\section*{The exponential height tail in the asperity passage rate}

\subsection*{What I am testing}

A fixed point on an oxide wafer hydrates in the slurry until a pad asperity sweeps over it. For exponentially distributed asperity heights, the mean passage rate is
\begin{equation}
f_0=\frac{pV}{E^*s},
\end{equation}
where $p$ is the nominal pressure, $V$ the sliding speed, $E^*$ the reduced elastic modulus of the pad--wafer pair and $s$ the decay length of the height density. The mean time from one passage to the next is $1/f_0$. I want to know what happens to this rate when the heights are Gaussian instead.

I keep the other premises fixed. The wafer is a rigid plane. The asperities have areal density $\eta$ and a common tip radius $R$, and each deforms as an independent, frictionless, non-adhesive Hertz contact. The contact spots are disjoint, their positions are statistically homogeneous, and the speed is constant. Heights $z$ are measured from the mean plane of the asperity tips, or from the lower end of the distribution in the exponential case. The wafer sits at height $d>0$, and an asperity of height $z>d$ is compressed by $\delta=z-d$.

\subsection*{Where the assumption enters}

A Hertz contact has radius $a=\sqrt{R\delta}$ and carries the force $\frac43E^*\sqrt R\,\delta^{3/2}$. Seen from the pad, the wafer point draws a line of length $VT$ in time $T$. It meets a spot of radius $a$ whenever the spot's centre lies within $a$ of that line, so each spot contributes a capture width of twice its radius. With the height density $\phi(z)$ and the moments
\begin{equation}
J_m=\int_0^\infty \delta^m\,\phi(d+\delta)\,d\delta ,
\end{equation}
the passage rate and the pressure are
\begin{equation}
f=2\eta V\sqrt R\,J_{1/2},\qquad
p=\tfrac43E^*\eta\sqrt R\,J_{3/2}.
\end{equation}
Dividing them gives
\begin{equation}
f=\frac{pV}{E^*}\;\frac32\,\frac{J_{1/2}}{J_{3/2}} .
\end{equation}
The explicit factors $\eta$ and $\sqrt R$ have already cancelled, and I have not yet chosen a height distribution. What remains is a ratio of moments that can depend on $d$.

I can make that ratio more transparent by integrating by parts. For a differentiable $\phi$ with $\delta^{3/2}\phi(d+\delta)$ vanishing at both limits,
\begin{equation}
\tfrac32J_{1/2}=-\int_0^\infty\delta^{3/2}\,\phi'(d+\delta)\,d\delta .
\end{equation}
Hence
\begin{equation}
f=\frac{pV}{E^*}\left\langle-\frac{d\ln\phi}{dz}\right\rangle_{F},
\qquad
\langle X\rangle_F=\frac{1}{J_{3/2}}\int_0^\infty X\,\delta^{3/2}\phi(d+\delta)\,d\delta .
\end{equation}
The subscript $F$ marks an average weighted by the force each asperity carries. The passage rate therefore measures the load-weighted logarithmic slope of the height density.

This is where the exponential enters. For $\phi(z)=e^{-z/s}/s$ on $z\ge0$, the logarithmic slope has magnitude $1/s$ at every loaded height. The average is then $1/s$ whatever the separation, and $f_0$ follows. Radius and density cannot return through $d$, because $d$ has dropped out.

\subsection*{Dropping it: Gaussian heights}

Now I take
\begin{equation}
\phi(z)=\frac{1}{\sigma\sqrt{2\pi}}\,e^{-z^2/(2\sigma^2)},
\qquad
-\frac{d\ln\phi}{dz}=\frac{z}{\sigma^2}.
\end{equation}
The logarithmic slope grows with height, so I need a convention for the decay length used in the comparison. I match the exponential to the Gaussian's logarithmic slope at the wafer plane:
\begin{equation}
s=\frac{\sigma^2}{d},\qquad
\varepsilon=\frac{s^2}{\sigma^2}=\frac{\sigma^2}{d^2}.
\end{equation}
Substituting $z=d+\delta$ into the load-weighted slope gives
\begin{equation}
f=\frac{pV}{E^*s}\left(1+\varepsilon\,\frac{\langle\delta\rangle_F}{s}\right).
\end{equation}
No expansion has been made so far.

To evaluate the average, I put $u=\delta/s$. The Gaussian density above the wafer plane becomes
\begin{equation}
\phi(d+su)=\phi(d)\,e^{-u-\varepsilon u^2/2},
\end{equation}
and with
\begin{equation}
K_m(\varepsilon)=\int_0^\infty u^m e^{-u-\varepsilon u^2/2}\,du
\end{equation}
the moments are $J_m=\phi(d)s^{m+1}K_m$. The mean compression is therefore $\langle\delta\rangle_F=sK_{5/2}/K_{3/2}$. At $\varepsilon=0$ the ratio is $\Gamma(7/2)/\Gamma(5/2)=5/2$, which gives the first correction as $\varepsilon\to0$:
\begin{equation}
f=\frac{pV}{E^*s}\left[1+\frac52\,\frac{s^2}{\sigma^2}+O(\varepsilon^2)\right].
\end{equation}

The sign has a direct explanation. The Gaussian's logarithmic slope is steeper at greater heights, so its load-weighted mean exceeds its value at the wafer plane. At the same pressure, the point is swept more often than the matched exponential predicts.

I can also bound the correction. The factor $e^{-\varepsilon u^2/2}$ decreases with $u$. Inserting it into the weight $u^{3/2}e^{-u}$ lowers the mean of $u$ below $5/2$, while that mean stays positive. Thus, for every $\varepsilon>0$,
\begin{equation}
1<\frac{f}{f_0}<1+\frac52\varepsilon .
\end{equation}
The first-order expression is an upper bound on the Gaussian rate.

The plot below shows $f/f_0$ against $\varepsilon$ for the full integral and for the first correction, with $f_0$ taken for the matched exponential at the same pressure and speed. The two curves leave 1 with the same slope, but the full result bends away below the straight line, so the first correction increasingly overstates the rise as $\varepsilon$ grows.

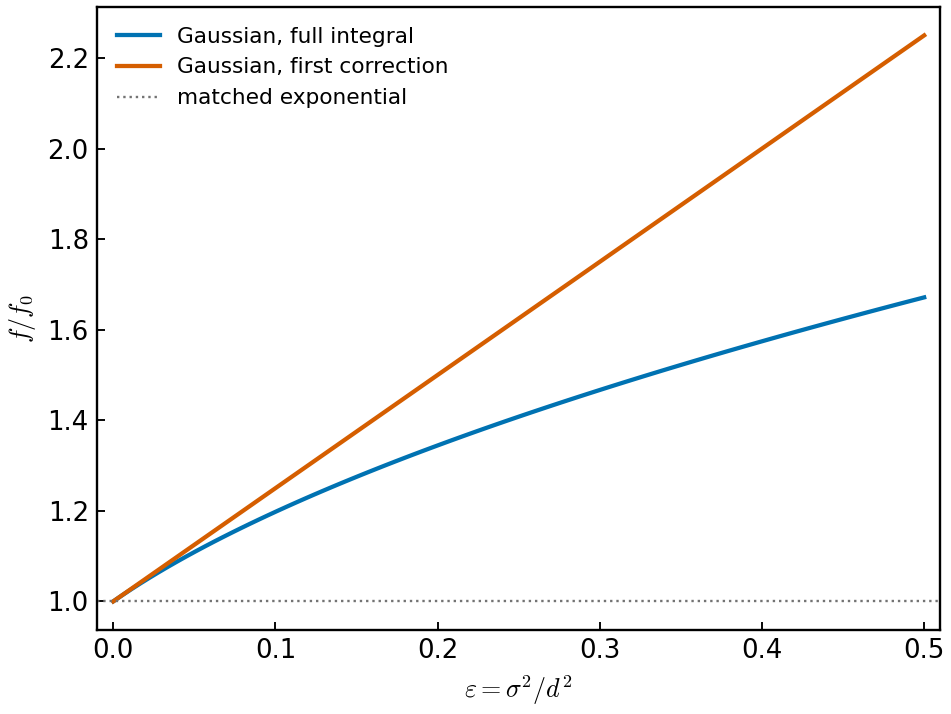

\subsection*{Radius, density and pressure come back}

The separation must now be found from the load:
\begin{equation}
p=\frac43E^*\eta\sqrt R\;
\frac{e^{-d^2/(2\sigma^2)}}{\sigma\sqrt{2\pi}}\,
s^{5/2}K_{3/2}(\varepsilon),\qquad s=\frac{\sigma^2}{d}.
\end{equation}
Radius and density enter through the product $\eta\sqrt R$. At fixed $p$, $E^*$ and $\sigma$, a larger product requires a smaller $J_{3/2}$, hence a larger $d$ and a smaller $\varepsilon$. The cancellation of $R$ and $\eta$ in the original result thus relies on the constant logarithmic slope.

Strict proportionality to pressure is lost as well. For $m>0$, differentiation and integration by parts give
\begin{equation}
-\frac{d\ln J_m}{dd}=\frac{mJ_{m-1}}{J_m}
=\frac1s\left(1+\varepsilon\frac{K_{m+1}}{K_m}\right).
\end{equation}
With $V$, $E^*$, $\eta$, $R$ and $\sigma$ fixed, the local pressure exponent is
\begin{equation}
\frac{d\ln f}{d\ln p}
=\frac{1+\varepsilon K_{3/2}/K_{1/2}}{1+\varepsilon K_{5/2}/K_{3/2}}
=1-\varepsilon+O(\varepsilon^2).
\end{equation}
The first-order coefficient is $3/2-5/2=-1$. Speed behaves differently: $V$ is absent from the load equation, so the relative correction does not depend on it.

\subsection*{Size for oxide hydration}

I take a model oxide wafer sliding at 0.5 m/s under 20 kPa. The pad parameters are assumed: $E^*=$ 300 MPa, $R=$ 50 $\mu$m, $\sigma=$ 10 $\mu$m and $\eta=$ 200 mm$^{-2}$. The numbers below belong to this model.

Solving the load equation gives $d=$ 25.8 $\mu$m. The matched decay length is $s=$ 3.87 $\mu$m, and $\varepsilon=$ 0.150. The first correction therefore raises the passage rate by 37.4 per cent. Evaluating $K_{5/2}/K_{3/2}$ by quadrature instead of using its limit gives a rise of 27.5 per cent.

\begin{center}
\begin{tabular}{lcc}
Height model & Passage rate (s$^{-1}$) & Mean interval (ms)\\
\hline
Matched exponential & 8.61 & 116\\
Gaussian, first correction & 11.8 & 84.5\\
Gaussian, full integral & 11.0 & 91.1
\end{tabular}
\end{center}

The intervals run from the start of one passage to the start of the next. Hydration between contacts has slightly less time, because part of each interval is spent under an asperity. The fraction of time in contact equals the real contact area fraction,
\begin{equation}
A=\pi\eta R J_1,
\end{equation}
so the mean off-contact time is $(1-A)/f$. For the Gaussian pad $A=$ 4.84 × 10⁻⁴. For the matched exponential at the same pressure, the moment ratio gives
\begin{equation}
A_0=\sqrt\pi\,\frac{p}{E^*}\sqrt{\frac Rs},
\end{equation}
which is 4.25 × 10⁻⁴ here.

To turn time into hydrated thickness, I assume a constant growth rate of 1 nm/s while the point is off contact. The mean thickness added between passages is this rate times $(1-A)/f$. It is 0.116 nm with the matched exponential and 0.0910 nm with the Gaussian, a reduction of 21.6 per cent. The exponential assumption overstates the hydration available per passage in this model.

The pressure exponent also shifts. Its first-order value is 0.850, and the full integrals give 0.923. A small relative increase in pressure therefore shortens the mean interval by a smaller relative amount than the $1/p$ law predicts.

\subsection*{Which decay length to use}

The correction tells me where to read the slope of a Gaussian height density. At the height $d+(5/2)s$ its logarithmic slope is
\begin{equation}
\frac{d+(5/2)s}{\sigma^2}
=\frac1s\left(1+\frac52\varepsilon\right).
\end{equation}
If I use the reciprocal of this slope as the decay length, the simple formula already contains the first correction.

The full Gaussian result has the same form. Because the slope is linear in $z$, its load-weighted mean equals its value at the load-weighted mean height $z_F=d+\langle\delta\rangle_F$. The rate is
\begin{equation}
f=\frac{pV}{E^*}\,\frac{z_F}{\sigma^2}.
\end{equation}
For the model pad $z_F=$ 32.9 $\mu$m, and the decay length read there is 3.04 $\mu$m. With that length in place of $s$, $pV/(E^*s)$ reproduces the full Gaussian passage rate at this load. At another load, $z_F$ has to be found again.